# Minimum ferroelectric nitride thickness under a native oxide

A ScAlN film of thickness $d_f$ carries a native oxide of thickness $d_i$. One electrode lies below the nitride, the other on top of the oxide, and a wire joins them. The aim is to find the values of $d_f$ for which the nitride keeps a uniform polarisation with no applied voltage.

## Premises and conventions

The $z$ axis is normal to the layers and points from the nitride to the oxide. Fields, displacements and polarisation are components along $z$. All permittivities are absolute, in F/m. The model rests on these premises:

1. Every quantity is uniform within its layer, in the plane and through the thickness. Interfaces add no energy of their own.
2. The electrodes are ideal metals with equal work functions. The short circuit then makes the total potential drop across the two layers zero.
3. Both layers are insulating, and there is no free or trapped charge in them or at their common interface.
4. The oxide is linear, with displacement $D=\varepsilon_i E_i$ and $\varepsilon_i>0$.
5. In the nitride $D=\varepsilon_b E_f+P$. Here $P$ is the switchable polarisation, measured from a nonpolar reference state, and $\varepsilon_b>0$ describes the remaining, linear background response.
6. At zero field the nitride has the Landau free energy per volume
$$f(P)=-\frac a2P^2+\frac b4P^4,\qquad a>0,\quad b>0,$$
with $a$ and $b$ taken at the fixed temperature and mechanical conditions of the film.

## Step 1: find the fields for a given polarisation

**Predict first.** Let $P$ point along $+z$. Which way does the field in the nitride point?

Without charge at the interface $D$ is continuous there, and the short circuit fixes the sum of the potential drops:
$$\varepsilon_bE_f+P=\varepsilon_iE_i,\qquad E_fd_f+E_id_i=0.$$
The second equation gives $E_i=-E_fd_f/d_i$. Insert this into the first:
$$E_f\left(\varepsilon_b+\varepsilon_i\frac{d_f}{d_i}\right)=-P.$$
With the abbreviation
$$\Delta=\varepsilon_bd_i+\varepsilon_id_f$$
the two fields are
$$E_f=-\frac{d_i}{\Delta}P,\qquad E_i=+\frac{d_f}{\Delta}P.$$

**Answer.** The nitride field opposes $P$, because $d_i/\Delta$ is positive. It is a depolarising field, and it vanishes for $d_i\to0$.

## Step 2: write the free energy of the stack

**Predict first.** The wire lets charge flow between the electrodes. Does the external circuit add a work term?

The work done by the circuit on the stack is $V\,dQ$, and $V=0$. It therefore adds nothing, and at fixed temperature the stable state minimises the free energy stored in the layers.

At fixed $P$, raising the nitride field from zero costs the energy per volume
$$\int E\,dD=\int_0^{E_f}\varepsilon_bE\,dE=\frac{\varepsilon_b}{2}E_f^2.$$
The same integral in the oxide gives $\varepsilon_iE_i^2/2$. The free energy per area is thus
$$G=d_f\left[f(P)+\frac{\varepsilon_b}{2}E_f^2\right]+d_i\frac{\varepsilon_i}{2}E_i^2.$$

Now insert the fields of Step 1. The two field terms combine as
$$\frac{P^2}{2\Delta^2}\left(\varepsilon_bd_fd_i^2+\varepsilon_id_id_f^2\right)
=\frac{P^2d_fd_i}{2\Delta^2}\left(\varepsilon_bd_i+\varepsilon_id_f\right)
=\frac{d_fd_i}{2\Delta}P^2.$$
Division by $d_f$ leaves an energy per nitride volume:
$$g(P)=\frac{G}{d_f}=-\frac A2P^2+\frac b4P^4,\qquad A=a-\frac{d_i}{\Delta}.$$
The oxide has changed the quadratic coefficient from $a$ to $A$ and has left the quartic one as it was.

## Step 3: decide when the minimum is polar

**Predict first.** Which property of $A$ separates a polar from a nonpolar ground state?

Take $A\le0$. Then $-AP^2/2\ge0$ and $bP^4/4>0$ for every $P\ne0$, so $g(P)>0=g(0)$. The nonpolar state is the sole minimum.

Take $A>0$. The stationary points follow from
$$g'(P)=P\left(-A+bP^2\right)=0,$$
which gives $P=0$ and $P=\pm P_s$ with
$$P_s=\sqrt{\frac Ab}.$$
The second derivative is $g''(P)=-A+3bP^2$. It equals $-A<0$ at $P=0$, a maximum. At $P=\pm P_s$, where $bP^2=A$, it is positive, so these points are two minima. Their energy is
$$g(\pm P_s)=-\frac{A^2}{2b}+\frac{A^2}{4b}=-\frac{A^2}{4b}<0.$$
Since $g\to+\infty$ for $|P|\to\infty$, these are the global minima among uniform states.

**Answer.** The sign of $A$ decides. A stable uniform polar state exists if and only if $A>0$.

**Check by a second route.** At equilibrium the field in the nitride must equal $f'(P)$. With Step 1 this reads
$$-aP+bP^3=-\frac{d_i}{\Delta}P.$$
Moving the right side to the left gives $-AP+bP^3=0$, the same condition as $g'(P)=0$.

## Step 4: turn the condition into a thickness

**Predict first.** Does a thicker nitride help or hinder the polar state? Look at
$$\frac{d_i}{\Delta}=\frac{1}{\varepsilon_b+\varepsilon_id_f/d_i}.$$

This coefficient falls as $d_f$ grows, so $A$ rises and a thicker nitride helps. To find the threshold, multiply $A>0$ by the positive quantity $\Delta$:
$$a\left(\varepsilon_bd_i+\varepsilon_id_f\right)>d_i.$$
Divide by $a>0$, subtract $\varepsilon_bd_i$, and divide by $\varepsilon_i>0$. No step reverses the inequality, and the result is
$$\boxed{\,d_f>d_c,\qquad d_c=\frac{d_i}{\varepsilon_i}\left(\frac1a-\varepsilon_b\right)\,}$$

**Pause.** What does the formula say if $1/a\le\varepsilon_b$?

Then $d_c\le0$, and every positive nitride thickness satisfies the condition. The reason is visible in the coefficient above: for $d_f>0$ it stays below $1/\varepsilon_b$, which in this case does not exceed $a$. A positive minimum thickness therefore exists when $a\varepsilon_b<1$. It is then proportional to the oxide thickness and inversely proportional to the oxide permittivity.

## Step 5: find how the polarisation grows above threshold

**Predict first.** Does $P_s$ jump at $d_f=d_c$, or does it start from zero?

Write $A$ with the threshold made explicit:
$$A=\frac{a\Delta-d_i}{\Delta}=\frac{a\varepsilon_i(d_f-d_c)}{\Delta}.$$
Let $P_0=\sqrt{a/b}$ be the polarisation of the short-circuited nitride without oxide. Then
$$P_s=P_0\sqrt{\frac{\varepsilon_i(d_f-d_c)}{\varepsilon_bd_i+\varepsilon_id_f}},\qquad d_f\ge d_c,\quad d_f>0.$$

**Answer.** For $d_c>0$ the polarisation starts continuously from zero at $d_f=d_c$. For $d_f\to\infty$ at fixed $d_i$ the root tends to one, and $P_s$ tends to $P_0$.

The quartic coefficient $b$ sets the size of $P_s$ but does not enter $d_c$.

## Numerical illustration: a model ScAlN film with native oxide

All material parameters here are assumed, so the results belong to the model. The assumed Landau coefficients are $a=$ 5 × 10⁹ V m/C and $b=$ 4 × 10⁹ V m⁵/C³. The assumed relative permittivities are 8 for the nitride background and 10 for the oxide. The oxide thickness is given as 2 nm.

**Is there a positive threshold?** In units of the vacuum permittivity, $1/a$ is 22.6. This exceeds the background value of 8, so $a\varepsilon_b<1$ and a positive minimum thickness exists.

**Where is it?** The boxed formula gives

$d_c=$ 2.92 nm.

**Predict first.** Two films have nitride thicknesses of 2 nm and 5 nm under the same oxide. Which one is polar?

The first lies below $d_c$, so its stable uniform state has $P=0$. The second lies above $d_c$ and has two stable states of opposite polarisation. Step 5 gives their magnitude:

| Quantity for the thicker film | Value |
|---|---|
| $P_0$, without oxide | 1.12 C/m² |
| $P_s$, with oxide | 0.628 C/m² |
| $E_f$ for $P=+P_s$ | −2.15 V/nm |
| $E_i$ for $P=+P_s$ | 5.37 V/nm |

The fields have opposite signs, and their potential drops cancel as the short circuit demands. The value of $P_s$ presupposes that the oxide stays linear and insulating at the listed field $E_i$. Under the stated premises, this model nitride must be thicker than 2.92 nm to hold a uniform polarisation beneath 2 nm of oxide.

The single minimum at $P=0$ gives way to two polar minima when the nitride is thicker than $d_c$. The curves show the free energy per nitride volume $g(P)$ for nitride thicknesses of 2 nm, 2.92 nm (the threshold) and 5 nm, with the oxide held at 2 nm and the material parameters unchanged. At the threshold the quadratic term vanishes and the bottom of the curve is flat.

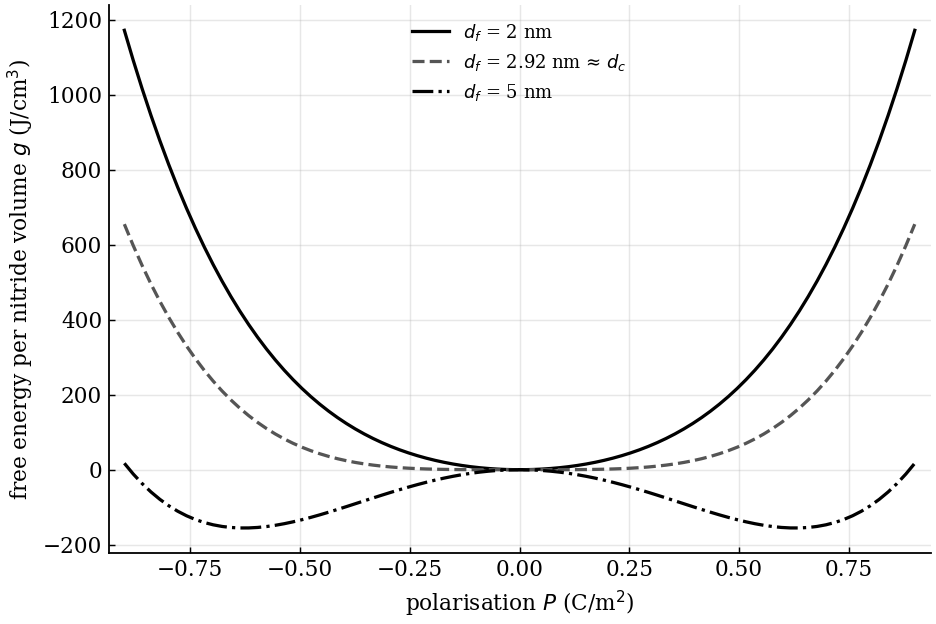

